\section*{How long does a square-loop ferroelectric capacitor take to switch through a resistor?}

\textbf{Question.} I have a large-area PZT test capacitor connected to a 50~$\Omega$ pulse source. I idealise its hysteresis loop as square: the polarization goes from $-P_s$ to $+P_s$ at the coercive voltage $V_c$, along a vertical line. The source steps from zero to $V>V_c$. If the circuit alone sets the pace, how long does the reversal take? My first idea was an $RC$ time, but the slope of the loop, and with it the differential capacitance, is infinite at $V_c$. Does that make the switching time infinite? And where does the ordinary dielectric charging enter?

\bigskip
\textbf{Answer.} The time is finite. While the polarization reverses, the capacitor holds its voltage at $V_c$, so the resistor carries the constant current $(V-V_c)/R$. This current has to deliver the charge $2P_sA$, where $A$ is the electrode area, and therefore
\begin{equation}
t_s=\frac{2P_sAR}{V-V_c}.
\label{eq:main}
\end{equation}
The dielectric charging comes before and after this plateau and adds its own time. The derivation follows.

\subsection*{Premises and sign conventions}

\begin{enumerate}
\item \textbf{Circuit.} The source is an ideal voltage in series with a resistance $R$, and $R$ is the whole series resistance. Inductance and propagation delays are set to zero. The ideal voltage is $0$ for $t<0$ and $V$ for $t>0$. Thus $V$ is the open-circuit voltage. A source setting quoted for a matched load $R$ is $V/2$, because two equal resistances divide $V$ in half.

\item \textbf{Charge.} The capacitor is a uniform parallel-plate film of thickness $d$ without leakage or edge fields. Let $v$ be the voltage of the driven electrode relative to the grounded one, and count the polarization $P$ as positive when it points from the driven electrode into the film. The free charge on the driven electrode is
\begin{equation}
Q=Cv+AP,\qquad C=\frac{\varepsilon_0\varepsilon_rA}{d}.
\label{eq:charge}
\end{equation}
The linear dielectric response is contained in the constant $C$, and $P$ is the hysteretic part alone. The two branches of the charge loop, $Q=Cv\pm AP_s$, are therefore separated by $2P_sA$ at equal voltage.

\item \textbf{Vertical loop.} For $|v|<V_c$ the polarization keeps whatever value it has. At $v=V_c$ it can rise at any rate between $-P_s$ and $+P_s$. For $v>V_c$ it equals $+P_s$. The film thus has no delay of its own.

\item \textbf{Initial state.} At $t=0$ the capacitor has $v=0$ and $P=-P_s$.
\end{enumerate}

\subsection*{Step 1: use the delivered charge as the variable}

The differential capacitance is infinite because the loop is read as charge against voltage. Read the other way, as voltage against charge, the same loop is harmless.

Let $q(t)$ be the charge delivered since $t=0$. Subtracting the initial charge $-AP_s$ from \eqref{eq:charge} gives
\begin{equation}
q=Cv+A(P+P_s).
\label{eq:q}
\end{equation}
Write $Q_s=2P_sA$ for the switching charge. As $q$ grows from zero, the film passes through three states:
\begin{itemize}
\item Below $V_c$ the polarization is still $-P_s$, so $q=Cv$. This holds up to $q=CV_c$.
\item At $V_c$ the polarization rises from $-P_s$ to $+P_s$. Then $q$ goes from $CV_c$ to $CV_c+Q_s$ at fixed $v$.
\item Above $V_c$ the polarization is $+P_s$, so $q=Cv+Q_s$.
\end{itemize}
Solved for the voltage, this reads
\begin{equation}
v(q)=
\begin{cases}
q/C, & 0\le q\le CV_c,\\
V_c, & CV_c\le q\le CV_c+Q_s,\\
(q-Q_s)/C, & q\ge CV_c+Q_s.
\end{cases}
\label{eq:vq}
\end{equation}
The three pieces agree where they meet. The function is continuous, and its slope is either $1/C$ or zero. The vertical part of the loop has become a flat part of $v(q)$.

\subsection*{Step 2: the circuit equation}

The current is $I=dq/dt$. Kirchhoff's voltage law states that the source voltage equals the drop across the resistor plus the capacitor voltage:
\begin{equation}
R\frac{dq}{dt}=V-v(q),\qquad q(0)=0.
\label{eq:ode}
\end{equation}
The slope of $v(q)$ is bounded by $1/C$, so the right-hand side is Lipschitz continuous and the solution is unique.

Next, check that the film really follows the rising branch used in \eqref{eq:vq}. For $V>V_c$, the equation $v(q)=V$ has one solution,
\begin{equation}
q_\infty=CV+Q_s,
\label{eq:qinf}
\end{equation}
and $v(q)<V$ for every smaller $q$. The current is therefore positive until $q_\infty$ is approached, $q$ never turns back, and the rising branch is the right one.

The same argument shows why $V>V_c$ is needed. For $0<V<V_c$ the charge approaches $CV$, which is less than $CV_c$, and the polarization does not move.

Since $q$ increases steadily, \eqref{eq:ode} can be separated. The time at which the delivered charge reaches $q$ is
\begin{equation}
t(q)=R\int_0^{q}\frac{dq'}{V-v(q')}.
\label{eq:time}
\end{equation}

\subsection*{Step 3: evaluate the three intervals}

\textbf{Charging up to the coercive voltage.} Here $v=q/C$. Substituting $q'=Cv'$ gives
\begin{equation}
t_1=RC\int_0^{V_c}\frac{dv'}{V-v'}=RC\ln\frac{V}{V-V_c}.
\label{eq:t1}
\end{equation}

\textbf{Switching.} Here $v=V_c$, so the integrand in \eqref{eq:time} is constant. The interval has length $Q_s$ in charge, and
\begin{equation}
t_s=\frac{R}{V-V_c}\int_{CV_c}^{CV_c+Q_s}dq'
=\frac{RQ_s}{V-V_c}=\frac{2P_sAR}{V-V_c}.
\label{eq:ts}
\end{equation}
This is \eqref{eq:main}. The linear capacitance has dropped out because $dv/dt=0$ on the plateau, which makes the current $C\,dv/dt$ into the linear part zero. All of the current
\begin{equation}
I_s=\frac{V-V_c}{R}
\label{eq:is}
\end{equation}
goes into $A\,dP/dt$.

\textbf{Charging beyond the coercive voltage.} Now $q=Cv+Q_s$. The time from the end of the plateau to a voltage $v$ between $V_c$ and $V$ is
\begin{equation}
t_3(v)=RC\int_{V_c}^{v}\frac{dv'}{V-v'}=RC\ln\frac{V-V_c}{V-v}.
\label{eq:t3}
\end{equation}

\subsection*{Step 4: put the intervals together}

Suppose the charging counts as finished when $v=(1-\delta)V$, with $0<\delta<1$ and $(1-\delta)V>V_c$. Then $V-v=\delta V$, and the two logarithms combine:
\begin{equation}
T=t_1+t_s+t_3
=t_s+RC\ln\!\left(\frac{V}{V-V_c}\,\frac{V-V_c}{\delta V}\right)
=t_s+RC\ln\frac1\delta .
\label{eq:total}
\end{equation}
The last term is the time that the linear capacitor $C$ would need by itself. Switching inserts a pause of length $t_s$ into the ordinary charging curve. The curve is cut at $v=V_c$, and its second half is moved to later times.

The current shows the same structure. With $t_2=t_1+t_s$,
\begin{equation}
I(t)=
\begin{cases}
\dfrac{V}{R}\,e^{-t/RC}, & 0<t\le t_1,\\
\dfrac{V-V_c}{R}, & t_1\le t\le t_2,\\
\dfrac{V-V_c}{R}\,e^{-(t-t_2)/RC}, & t\ge t_2.
\end{cases}
\label{eq:current}
\end{equation}
At $t_1$ the first exponential equals $(V-V_c)/V$, so the current runs into the plateau without a jump.

During the plateau the polarization grows linearly in time:
\begin{equation}
P(t)=-P_s+\frac{V-V_c}{AR}\,(t-t_1),\qquad t_1\le t\le t_2.
\label{eq:pt}
\end{equation}
If the source returns to zero within this interval, $v$ decays from $V_c$ towards zero through $R$. By premise 3 the polarization then keeps the value it has reached. A single pulse must therefore last at least $t_1+t_s$ to reverse the film completely.

\subsection*{What happened to the infinite capacitance?}

Give the loop a finite slope: let $P$ rise linearly from $-P_s$ at $V_c$ to $+P_s$ at $V_c+w$, with $0<w<V-V_c$. On this segment the differential capacitance is $C+Q_s/w$, and the circuit equation is that of a linear capacitor of this size. The segment takes
\begin{equation}
t_w=R\left(C+\frac{Q_s}{w}\right)\ln\frac{V-V_c}{V-V_c-w}.
\label{eq:tw}
\end{equation}
As $w\to0$, the capacitance diverges as $Q_s/w$, while the logarithm vanishes as $w/(V-V_c)$. Their product stays finite:
\begin{equation}
\lim_{w\to0}t_w=\frac{RQ_s}{V-V_c}=t_s .
\label{eq:limit}
\end{equation}
An infinite $RC$ would be the time scale for crossing a finite voltage range. The vertical segment has zero voltage range, and what remains is a finite charge at a finite current.

\subsection*{The plateau time is a lower bound for a slower film}

Now relax premise 3. Let the film lag behind the voltage in any manner, provided that $P$ is continuous in time, stays between $-P_s$ and $+P_s$, and does not change while $0\le v<V_c$. The other premises remain.

The voltage first reaches $V_c$ at the same $t_1$ as before, because $P=-P_s$ until then. Afterwards it cannot fall below $V_c$. If it did, there would be an interval that starts at $v=V_c$ and on which $0\le v<V_c$. There $P$ would be constant and
\begin{equation}
C\frac{dv}{dt}=\frac{V-v}{R}>0,
\label{eq:nodrop}
\end{equation}
so $v$ would rise, which is a contradiction.

Hence $v\ge V_c$ and $I\le(V-V_c)/R$ for all $t\ge t_1$. Let the polarization reach $+P_s$ at time $t_e$. The charge delivered between $t_1$ and $t_e$ is $Q_s+C[v(t_e)-V_c]$, which is at least $Q_s$. Therefore
\begin{equation}
Q_s\le\int_{t_1}^{t_e}I\,dt\le\frac{V-V_c}{R}\,(t_e-t_1)
\quad\Longrightarrow\quad t_e-t_1\ge t_s .
\label{eq:bound}
\end{equation}
The vertical loop reaches this bound. Any lag of the film can lengthen the reversal but cannot shorten it below $t_s$.

\subsection*{An energy check}

The source delivers the charge $q_\infty$ at voltage $V$, which is the work $CV^2+Q_sV$. The heat in the resistor is
\begin{equation}
\int_0^{q_\infty}\bigl[V-v(q)\bigr]dq=\tfrac12CV^2+Q_s(V-V_c),
\label{eq:heat}
\end{equation}
and the work done on the capacitor is
\begin{equation}
\int_0^{q_\infty}v(q)\,dq=\tfrac12CV^2+Q_sV_c .
\label{eq:film}
\end{equation}
The two add up to the work of the source. The term $Q_sV_c=2P_sAV_c$ is half the area $4P_sAV_c$ of the full charge--voltage loop, as it should be for one of its two reversals.

\subsection*{Numbers for your test capacitor}

Take a model capacitor of your kind: a square electrode with a side of 0.2~mm on a film 200~nm thick, driven from $R=$ 50~$\Omega$ with an open-circuit step of $V=$ 5~V. For the film I assume $P_s=$ 0.3~C/m$^2$, $V_c=$ 1~V and $\varepsilon_r=$ 400. These three are model parameters, not measured PZT data, so the times below belong to the model.

The switching charge is $2P_sA=$ 24~nC, and the plateau current is $(V-V_c)/R=$ 80~mA. Equation \eqref{eq:main} gives
\begin{equation}
t_s=\frac{2P_sAR}{V-V_c}=300\ \mathrm{ns}.
\label{eq:num}
\end{equation}

For the dielectric part, $C=$ 708~pF and $RC=$ 35.4~ns, which is shorter than the plateau. The voltage reaches $V_c$ after $t_1=$ 7.90~ns, so a pulse needs at least 308~ns for complete reversal. With $\delta=$ 0.01, the whole process, including the final charging, takes $T=$ 463~ns.

Lowering the step to 3~V halves $V-V_c$ and doubles the plateau to 600~ns. The quantity that drives the reversal is the excess of the source voltage over $V_c$.

Time $t$ after the step is the variable in the plot of the capacitor voltage $v$, drawn for $V=$ 5~V and 3~V with $R=$ 50~$\Omega$, $C=$ 708~pF, $P_s=$ 0.3~C/m$^2$, $V_c=$ 1~V and the same electrode held fixed; a further curve shows the linear capacitor $C$ alone at 5~V. Both switching curves pause at $V_c$, the lower step for twice as long. After its pause, the 5~V curve repeats the rest of the linear charging curve, shifted later by $t_s$.

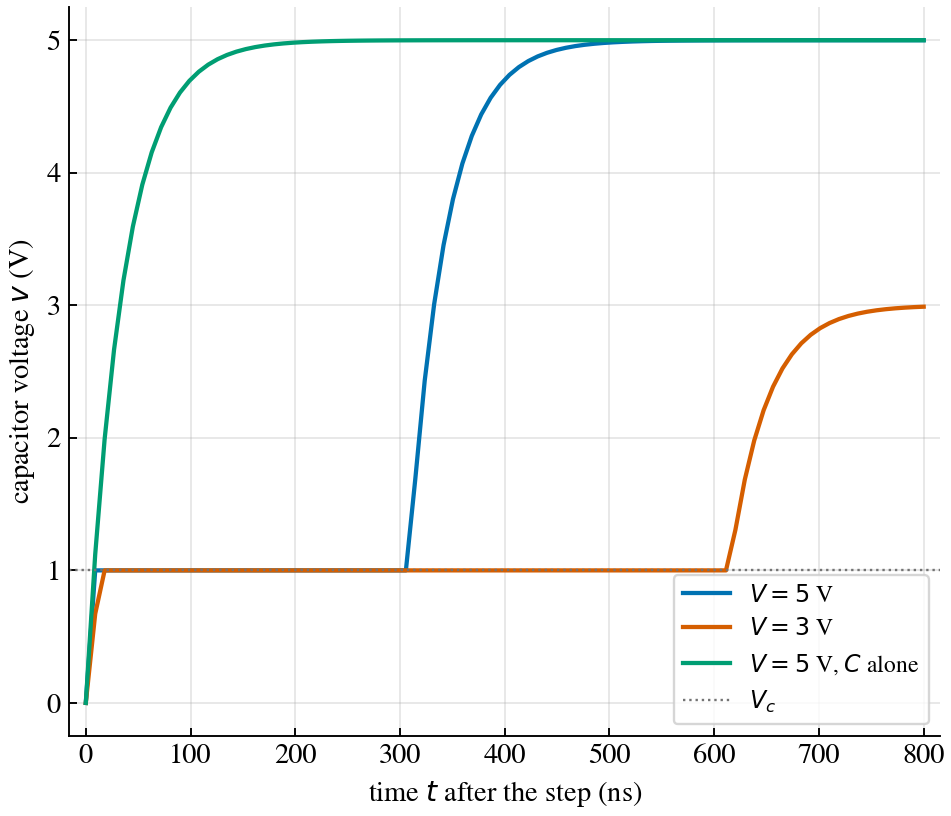

